\section*{Carry-over drift and lost depth in cyclic fluorocarbon etching}

Let each cycle of a fluorocarbon etch deposit a film of thickness $D$ on an oxide, let a fraction $r$ of the film survive each activation, and let the etched depth be proportional to the film present when the activation starts. For a run from a clean surface, the film $h_n$ before activation $n$ and the total lag $L_\infty$ of the depth behind the steady line are
\begin{equation}\label{eq:claim}
h_n=D\,\frac{1-r^n}{1-r},\qquad L_\infty=e_\infty\,\frac{r}{1-r}.
\end{equation}
Here $e_\infty$ is the steady etch per cycle, and ``total'' means the limit of a long run.

\paragraph{On ``each cycle'': order and notation.}
The surface is flat and laterally uniform, and the oxide is thicker than any depth to be etched. A cycle is a deposition step followed by an activation step, in which ions strike the covered surface. Cycles are numbered $n=1,2,\dots$, and an amount of film is expressed as a thickness at fixed density. We write $h_n$ for the film after deposition $n$ and before activation $n$, and $s_n$ for the residue after that activation. The run starts with a residue $s_0$; a clean surface has $s_0=0$. The oxide depth $e_n$ removed in cycle $n$ is counted positive into the solid.

\paragraph{On ``let'': the premises in full.}
The results hold under four premises.
\begin{enumerate}
\item Each deposition adds the same thickness $D>0$, whatever film is already there, and removes no oxide.
\item Each activation leaves the same fraction $r$ of the film present at its start, whatever its thickness, with $0<r<1$.
\item Each activation removes an oxide depth equal to $k$ times the film present at its start, with a constant dimensionless $k>0$. Old and fresh film count alike.
\item Neither film nor oxide changes between the steps.
\end{enumerate}
In symbols,
\begin{equation}\label{eq:premises}
h_n=s_{n-1}+D,\qquad s_n=r\,h_n,\qquad e_n=k\,h_n .
\end{equation}
By the third premise, activation of bare oxide removes nothing. We call a cycle under-activated when it leaves a residue; complete activation is the limit $r\to0$.

\paragraph{On ``a fraction survives'': a rate law that gives it.}
Suppose that ions arrive with a constant flux $\Gamma$ for a time $t_a$, and that they consume film in proportion to the amount present, with a constant cross-section $\sigma$. During activation $n$ the thickness $h(t)$ starts from $h_n$ and obeys
\begin{equation}\label{eq:rate}
\frac{dh}{dt}=-\sigma\Gamma h,\qquad h(t)=h_n\exp(-\sigma\Gamma t).
\end{equation}
The starting thickness cancels from the ratio $h(t_a)/h_n$, so the second premise holds with
\begin{equation}\label{eq:r}
r=\exp(-x),\qquad x=\sigma\Gamma t_a ,
\end{equation}
where $x$ is the reduced ion dose.

\paragraph{On ``proportional to the film'': what the constant contains.}
Suppose further that each unit of film thickness consumed removes a fixed depth $\beta$ of oxide. The etch rate is then $\beta\sigma\Gamma h(t)$, and integration over the activation gives
\begin{equation}\label{eq:k}
e_n=\int_0^{t_a}\beta\sigma\Gamma h_n\exp(-\sigma\Gamma t)\,dt=\beta(1-r)h_n .
\end{equation}
The third premise therefore holds with $k=\beta(1-r)$, and a change of dose alters $k$ as well as $r$. The rate law is needed below where the dose is varied. Elsewhere the four premises suffice, with $\beta$ defined as $k/(1-r)$.

\paragraph{On the film formula: solving the recurrence.}
Eliminating the residue from \eqref{eq:premises} gives
\begin{equation}\label{eq:rec}
h_{n+1}=r\,h_n+D,\qquad h_1=s_0+D .
\end{equation}
Each term fixes the next, so the solution is unique. A thickness that repeats from cycle to cycle must satisfy $h_\infty=rh_\infty+D$. This defines the steady film, residue and etch:
\begin{equation}\label{eq:steady}
h_\infty=\frac{D}{1-r},\qquad s_\infty=\frac{rD}{1-r},\qquad e_\infty=\frac{kD}{1-r}=\beta D .
\end{equation}
In this state an activation consumes $(1-r)h_\infty=D$, which is what one deposition supplies. Subtracting the steady relation from \eqref{eq:rec} removes the constant term:
\begin{equation}
h_{n+1}-h_\infty=r\,(h_n-h_\infty).
\end{equation}
The first deviation is $h_1-h_\infty=s_0+D-h_\infty=s_0-s_\infty$. It is multiplied by $r$ in each of the $n-1$ steps that lead to cycle $n$, whence
\begin{equation}\label{eq:general}
h_n=h_\infty-r^{\,n-1}(s_\infty-s_0).
\end{equation}
Because $r<1$, the deviation tends to zero for any starting residue. For a clean start we put $s_0=0$ and use $s_\infty=rh_\infty$ to obtain
\begin{equation}\label{eq:film}
h_n=h_\infty(1-r^n)=D\,\frac{1-r^n}{1-r},
\end{equation}
the first formula of \eqref{eq:claim}. From here on the start is clean unless $s_0$ is written out.

\paragraph{On the exponent: why it is $n$.}
When activation $n$ begins, the deposit of cycle $j$ has passed through $n-j$ activations, and $Dr^{n-j}$ of it is left. Adding the deposits gives
\begin{equation}
h_n=\sum_{j=1}^{n}Dr^{\,n-j}=D\,(1+r+\dots+r^{\,n-1}).
\end{equation}
Multiplication by $1-r$ cancels the inner terms in pairs and leaves $D(1-r^n)$, in agreement with \eqref{eq:film}. The exponent $n$ thus counts the deposits made so far, the newest of which has met no ions. The film after the activation carries one more factor, $s_n=s_\infty(1-r^n)$.

\paragraph{On ``drift'': identical cycles etch unequal depths.}
Multiplying \eqref{eq:film} by $k$ gives the etch per cycle and its increment:
\begin{equation}\label{eq:drift}
e_n=e_\infty(1-r^n),\qquad e_{n+1}-e_n=e_\infty(1-r)\,r^n .
\end{equation}
The first cycle etches $(1-r)e_\infty$. The increment is positive, so each later cycle etches more than its predecessor while staying below $e_\infty$. This rise is the carry-over drift. The settings of the cycle are the same throughout, and the rise comes from the growth of the inherited residue in \eqref{eq:premises}.

\paragraph{On ``the steady line'': what is compared with what.}
The depth after $N$ cycles is $E_N=e_1+\dots+e_N$. The steady line is $Ne_\infty$, the depth that a run would reach if it etched at the steady value from its first cycle. The lag is defined as $L_N=Ne_\infty-E_N$. By \eqref{eq:drift}, cycle $n$ falls short by $e_\infty r^n$, so
\begin{equation}\label{eq:lagsum}
L_N=e_\infty\sum_{n=1}^{N}r^n .
\end{equation}
The sum begins with $r$ because the first cycle falls short by $re_\infty$. Multiplied by $1-r$, it collapses to $r-r^{N+1}$. Hence
\begin{equation}\label{eq:lag}
L_N=e_\infty n_0\,(1-r^N),\qquad n_0=\frac{r}{1-r},
\end{equation}
and the depth is
\begin{equation}\label{eq:depth}
E_N=e_\infty(N-n_0)+e_\infty n_0\,r^N .
\end{equation}
Comparison of \eqref{eq:lag} with \eqref{eq:drift} also shows that $L_N=n_0e_N$: the lag is $n_0$ times the depth etched in the latest cycle.

\paragraph{On ``total'': a limit that a finite run approaches.}
Each term of \eqref{eq:lagsum} is positive, so the lag grows with $N$. Since $r^N\to0$, it has the finite limit
\begin{equation}\label{eq:limit}
L_\infty=e_\infty n_0=e_\infty\,\frac{r}{1-r},
\end{equation}
which is the second formula of \eqref{eq:claim}. A run of $N$ cycles has incurred the fraction $1-r^N$ of this total. Further identical cycles do not make up the loss, because none of them etches more than $e_\infty$.

By \eqref{eq:depth}, the depth approaches from above the asymptote $e_\infty(N-n_0)$, which is parallel to the steady line and crosses zero depth at $N=n_0$. The number $n_0$ is the lag measured in steady cycles and need not be an integer. Since $E_N$ lies above the asymptote, adding at least $n_0$ cycles to a run planned with the steady line suffices to reach the planned depth.

\paragraph{On ``lost depth'': where it is.}
Activation $n$ consumes the film $h_n-s_n=D+s_{n-1}-s_n$ and removes $\beta$ times that depth of oxide. In the sum over cycles the intermediate residues cancel:
\begin{equation}\label{eq:balance}
E_N=\beta\,(ND+s_0-s_N).
\end{equation}
With $e_\infty=\beta D$ this becomes
\begin{equation}\label{eq:stored}
L_N=\beta\,(s_N-s_0).
\end{equation}
The lag is the oxide equivalent of the film that has accumulated on the surface without being consumed. For $s_0=0$ and $N\to\infty$, equation \eqref{eq:stored} gives $\beta s_\infty=e_\infty r/(1-r)$. This proves \eqref{eq:limit} a second time, from the film balance and without a geometric series.

\paragraph{On ``from a clean surface'': how the start matters.}
For any starting residue, \eqref{eq:general} gives $s_N=rh_N=s_\infty-r^N(s_\infty-s_0)$. Insertion into \eqref{eq:stored} yields
\begin{equation}\label{eq:start}
L_N=\beta\,(s_\infty-s_0)(1-r^N).
\end{equation}
A run lags if $s_0<s_\infty$, leads if $s_0>s_\infty$, and follows the steady line if the two are equal. On a clean surface, a first deposit enlarged to $D/(1-r)$ produces $h_1=h_\infty$ and so removes both drift and lag.

The depth can also be recovered at the end. Let a run from a clean surface be followed by $m$ activations without deposition. The $j$th of them starts with the film $r^{j-1}s_N$, so together they remove
\begin{equation}\label{eq:finish}
\sum_{j=1}^{m}k\,r^{\,j-1}s_N=\beta s_N(1-r^m)=L_N(1-r^m).
\end{equation}
The remaining shortfall from $Ne_\infty$ is $r^mL_N$.

\paragraph{On ``etch per cycle'': the latest cycle and the mean.}
The relative deficit of cycle $n$ is $r^n$. It is at most a chosen tolerance $\varepsilon$, with $0<\varepsilon<1$, once
\begin{equation}\label{eq:settle}
n\ge\frac{\ln\varepsilon}{\ln r},
\end{equation}
where division by the negative number $\ln r$ has reversed the inequality. The mean etch per cycle, $E_N/N$, has the relative deficit
\begin{equation}\label{eq:mean}
1-\frac{E_N}{Ne_\infty}=\frac{n_0(1-r^N)}{N}.
\end{equation}
This is the average of the decreasing terms $r,\dots,r^N$, so it decreases with $N$, but in a long run it falls as $n_0/N$ instead of geometrically. The condition $N\ge n_0/\varepsilon$ suffices to bring it within the tolerance. The mean takes longer to settle because it retains the shortfall of the early cycles.

\paragraph{On ``steady'': what a change of dose does.}
Adopt the rate law \eqref{eq:rate} and vary $x$ at fixed $D$ and $\beta$. Equations \eqref{eq:r}, \eqref{eq:steady} and \eqref{eq:limit} give
\begin{equation}\label{eq:dose}
e_\infty=\beta D,\qquad h_\infty=\frac{D}{1-\exp(-x)},\qquad L_\infty=\frac{\beta D}{\exp(x)-1}.
\end{equation}
The steady etch does not depend on the dose: a weaker activation consumes a smaller fraction of a thicker film. Within this model, therefore, a steady etch that stays constant as the activation is lengthened does not establish complete activation. The lag does depend on the dose and vanishes as $x\to\infty$. Doubling the activation time replaces $r$ by $r^2$ and multiplies $L_\infty$ by $r/(1+r)$.

\paragraph{On finding $r$ from depths.}
By \eqref{eq:drift}, successive increments of the etch per cycle have the ratio $r$. Inverting the definition of $n_0$ gives a second expression in terms of the intercept of the asymptote:
\begin{equation}
r=\frac{e_{n+2}-e_{n+1}}{e_{n+1}-e_n}=\frac{n_0}{1+n_0}.
\end{equation}
Agreement of the two is a necessary condition for the premises to hold. The depths contain $k$ and $D$ through their product, so they do not determine the film thickness separately.

\paragraph{Numerical illustration: under-activated cycles on SiO$_2$.}
Take a model SiO$_2$ surface, initially clean, with $r=0.5$. Assume a deposit $D=0.6$~nm and a conversion factor $\beta=0.8$; the numbers that follow belong to this model. The reduced dose is $x=0.693$, and $k=0.400$. The film before activation tends to $h_\infty=1.20$~nm, the residue to $s_\infty=0.600$~nm, and the etch per cycle to $e_\infty=0.480$~nm. Equations \eqref{eq:film}, \eqref{eq:drift}, \eqref{eq:lag} and \eqref{eq:depth} give the following lengths, all in nanometres.

\begin{center}
\begin{tabular}{rccccc}
\hline
$N$ & $h_N$ & $e_N$ & $E_N$ & $Ne_\infty$ & $L_N$ \\
\hline
1 & 0.600 & 0.240 & 0.240 & 0.480 & 0.240 \\
2 & 0.900 & 0.360 & 0.600 & 0.960 & 0.360 \\
3 & 1.050 & 0.420 & 1.020 & 1.440 & 0.420 \\
4 & 1.125 & 0.450 & 1.470 & 1.920 & 0.450 \\
7 & 1.191 & 0.476 & 2.884 & 3.360 & 0.476 \\
20 & 1.200 & 0.480 & 9.120 & 9.600 & 0.480 \\
\hline
\end{tabular}
\end{center}

Here $n_0=1$, so the columns for $e_N$ and $L_N$ coincide, and the total lag is one steady cycle, $L_\infty=0.480$~nm. The etch of a single cycle is within 3\,\% of its steady value from cycle 6 onward, whereas the mean needs 34 cycles to meet the same tolerance. A run of 20 cycles, planned with the steady line for 9.60~nm, reaches 9.12~nm and is short by 5.0\,\%. The missing 0.480~nm corresponds to the 0.600~nm of film left on the oxide. Three closing activations without deposition reduce the shortfall to 0.060~nm, and a first deposit of 1.20~nm in place of 0.6~nm removes it altogether.

The etched depth $E_N$ falls behind the steady line in the first few cycles and then runs parallel to it, along the asymptote that crosses zero at $N=n_0$. The gap between depth and steady line, the lag $L_N$, levels off at $L_\infty=0.480$ nm and never closes. The curves show \eqref{eq:depth} and \eqref{eq:lag}, continued between integer $N$, for a clean start with $r=0.5$, $D=0.6$ nm and $\beta=0.8$.

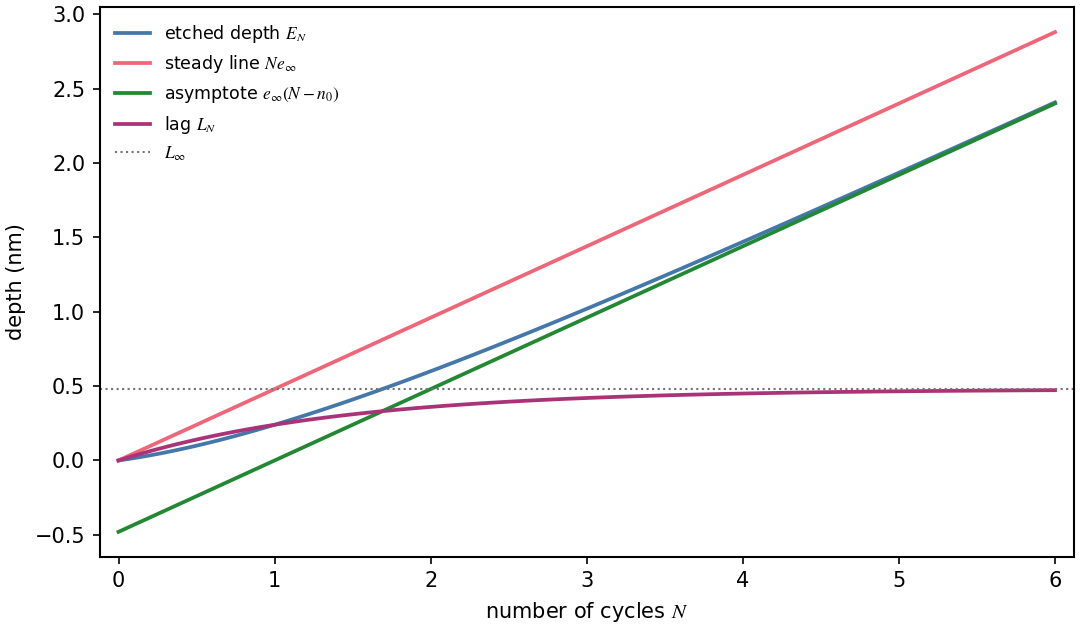

